Dear colleague,

The relaxation time of a volatile silver filament scales as the fourth power of its radius at one temperature. Between two temperatures a second factor enters, and leaving it out gives a wrong lifetime for your Ag/TiO₂/Pt switch at 100 µA. I set out the faulty argument first, then the repair.

THE QUESTION

Take a made-up reading as reference. After a pulse with compliance current I₁ = 50 µA at T₁ = 300 K, the on state survives for τ₁ = 1 ms once the bias is removed. What is the lifetime τ₂ after a pulse with I₂ = 100 µA at T₂ = 350 K?

The model is a cylindrical silver filament of radius r, length L and resistivity ρ. Its on resistance is

R_on = ρL/(πr²),

and the compliance current I_c sets it through R_on = V₀/I_c. I assume V₀ = 0.2 V, L = 20 nm and ρ = 300 Ω nm, the same at both temperatures. The lifetime τ runs from removal of the bias to pinch-off, and during it the filament is at the stated temperature.

WRONG ATTEMPT (its answer is false)

Capillary surface diffusion gives τ = C r⁴/B, where C is a number fixed by the shape and B is the coefficient of surface transport. From the resistance, r² = ρL/(πR_on), so r⁴ is proportional to R_on⁻² and hence to I_c². Divide the lifetimes of the two filaments and cancel C and B:

(W)  τ₂/τ₁ = (r₂/r₁)⁴ = (I₂/I₁)².

With the numbers above, τ₂ = 4 ms. This is the wrong answer.

END OF WRONG ATTEMPT

THE SYMPTOM

Keep the compliance the same in both experiments and change the temperature alone. Line (W) then gives τ₂/τ₁ = 1 for every pair of temperatures. Now let T₂ go towards zero. With an activated surface diffusivity the atoms stop moving, so the filament can no longer change its shape and its lifetime must grow without bound. Line (W) still gives it the lifetime it had at T₁. A formula for a thermally activated process has lost its temperature.

THE FAULTY LINE

The fault is the cancellation of B in (W). The fourth-power law compares sizes at equal B. Here B belongs to T₁ in one lifetime and to T₂ in the other, so the quotient is

τ₂/τ₁ = (r₂/r₁)⁴ · B(T₁)/B(T₂).

The conversion from radius to current is sound under the premises above. To see what B contains, and why r⁴ survives although L is fixed, we need the derivation.

THE MENDED DERIVATION

1. Transport. Let κ be the sum of the two principal curvatures of the filament surface, counted positive for a cylinder. Let γ be the energy per area of that surface, taken as isotropic, Ω the volume per atom, ν the number of mobile atoms per area and D_s their diffusivity. The oxide is assumed to follow the moving surface without exerting stress on it. The chemical potential of a surface atom, measured from that at a flat surface, is then γΩκ. Its gradient drives the flux

J = −(D_s ν/(k_B T)) γΩ ∇_s κ,

in atoms per unit length and time, where ∇_s is the gradient along the surface. Conservation of atoms gives the outward normal velocity v = −Ω ∇_s·J, that is

v = B ∇_s²κ,  with B = D_s ν γ Ω²/(k_B T).

2. Size. Enlarge a shape by a factor w. Its curvature falls as 1/w, and two derivatives along the surface bring a further 1/w². The velocity therefore falls as 1/w³, while the distance to be covered grows as w. The time to reach a corresponding stage grows as w⁴. For geometrically similar shapes this gives τ = C r⁴/B.

3. Which shapes are similar. Two cylinders with the same L and different r are not similar as wholes, because L/r differs. The similar object is one period of the undulation that cuts the filament. Write the local radius as r + ε cos(kz), with z along the axis and ε small. To first order in ε the curvature is

κ = 1/r + (k² − 1/r²) ε cos(kz).

Inserting this in the transport equation gives

dε/dt = B k² (1/r² − k²) ε.

Undulations with kr < 1 grow. With x = kr the growth rate is (B/r⁴) x²(1 − x²), and its derivative vanishes at x² = 1/2. The fastest undulation thus has the period

λ = 2√2 π r

and the growth rate B/(4r⁴). Its period is proportional to r, so one period of a thick filament is an enlarged copy of one period of a thin one, provided that ε/r is the same at the start.

I take this as a premise for both filaments: each starts with the fastest undulation, at the same ε/r, and its ends do not affect the pinch-off. Then C is the same for both, and L enters through the resistance alone. In the model the filament at 100 µA has R_on = 2000 Ω, r = 0.977 nm and λ = 8.68 nm, so a whole period fits into L.

4. Resistance. Inserting r² = ρL/(πR_on) gives

τ = (C/B(T)) (ρL/π)² / R_on² = (C/B(T)) (ρL/(πV₀))² I_c².

At one temperature, with ρ, L and V₀ fixed, τ is proportional to R_on⁻² and to I_c².

5. Temperature. Let the diffusivity follow D_s = D₀ exp(−E/(k_B T)), with an assumed activation energy E = 0.5 eV. Take D₀, ν, γ and Ω as equal at the two temperatures. Then B is proportional to exp(−E/(k_B T))/T, and

Q = B(T₂)/B(T₁) = (T₁/T₂) exp[(E/k_B)(1/T₁ − 1/T₂)].

The first factor comes from the k_B T in the denominator of B and equals 0.857. The exponential equals 15.8. Their product is Q = 13.6.

6. Result. The line that replaces (W) is

(R)  τ₂/τ₁ = (I₂/I₁)² / Q.

For your switch in this model, τ₂ = 0.294 ms.

Line (R) also passes the test that (W) failed. As T₂ goes to zero, B(T₂) goes to zero, Q goes to zero with it, and τ₂ grows without bound.

THE SIZE OF THE ERROR

The wrong lifetime, 4 ms, is too long by the factor Q = 13.6. The direction of the change is wrong as well. Line (W) says that the new on state outlives the reference, whereas (R) says that it decays sooner. The thicker filament gains a factor of 4.0 from its size and loses more than that to the faster diffusion.

The plot below shows τ₂ from both lines against T₂, with I₂ = 100 µA, E = 0.5 eV and the reference pulse (50 µA, 300 K, 1 ms) held fixed. The two lines meet at T₂ = T₁, where cancelling B is allowed. At the 350 K of your switch, (R) has fallen below the reference lifetime, while (W) is still above it.

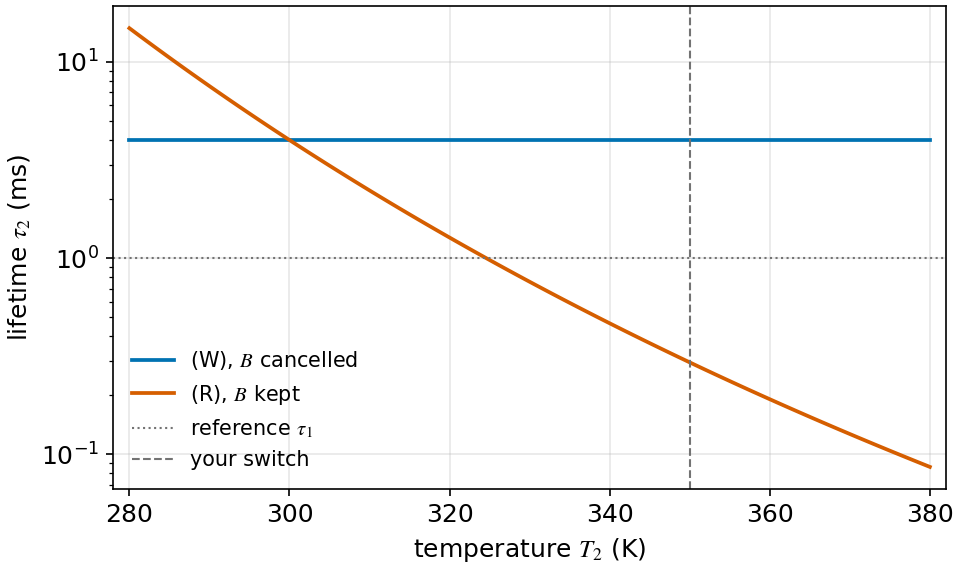

The four combinations of current and temperature show where the wrong number belongs:

50 µA at 300 K: 1 ms (the reference)
100 µA at 300 K: 4 ms
50 µA at 350 K: 0.0736 ms
100 µA at 350 K: 0.294 ms

The wrong answer is the correct lifetime of the second combination. The attempt changed the current and left the device at the old temperature.

The factor Q does not contain the current, so a different compliance would not reduce the error. It does depend on the assumed energy. Raising E by 0.1 eV multiplies Q by 1.74. For the two temperatures here, Q equals 1 at one energy,

E₀ = k_B ln(T₂/T₁)/(1/T₁ − 1/T₂) = 0.0279 eV,

where the exponential balances the factor T₁/T₂. At any other energy (W) and (R) disagree.

WHAT THIS MEANS FOR YOUR DATA

The same slip can enter in reverse, when a lifetime is turned into a radius. Suppose one filament size is measured at both temperatures. Its lifetime at 350 K is shorter by the factor Q. If you read that change as a change of size, the radius seems to have shrunk to Q^(−1/4) = 0.521 of its value, although the filament is the same.

Two plots keep the effects apart under the premises above. First, hold T fixed and plot ln τ against ln R_on. The slope is −2, and B affects the intercept alone. Second, hold R_on fixed and plot ln(τ/T) against 1/T. Since τ is proportional to T exp(E/(k_B T)) at fixed radius, the slope is E/k_B. The division by T removes the factor that B carries besides the diffusivity. Applied to the two lifetimes at 100 µA listed above, the second plot returns E = 0.500 eV, the energy put in.

Line (R) also tells you which compliance would restore the reference lifetime at the higher temperature. Setting τ₂ = τ₁ gives

I₂ = I₁ √Q = 184 µA.

The required current grows as the square root of Q because the lifetime grows as the square of the current. In the model the fastest undulation of that thicker filament has a period of 11.8 nm, which still fits into the assumed length.

So use R_on⁻² or I_c² to move between filament sizes at one temperature, and 1/B(T) to move between temperatures at one size. When both change, multiply the two factors.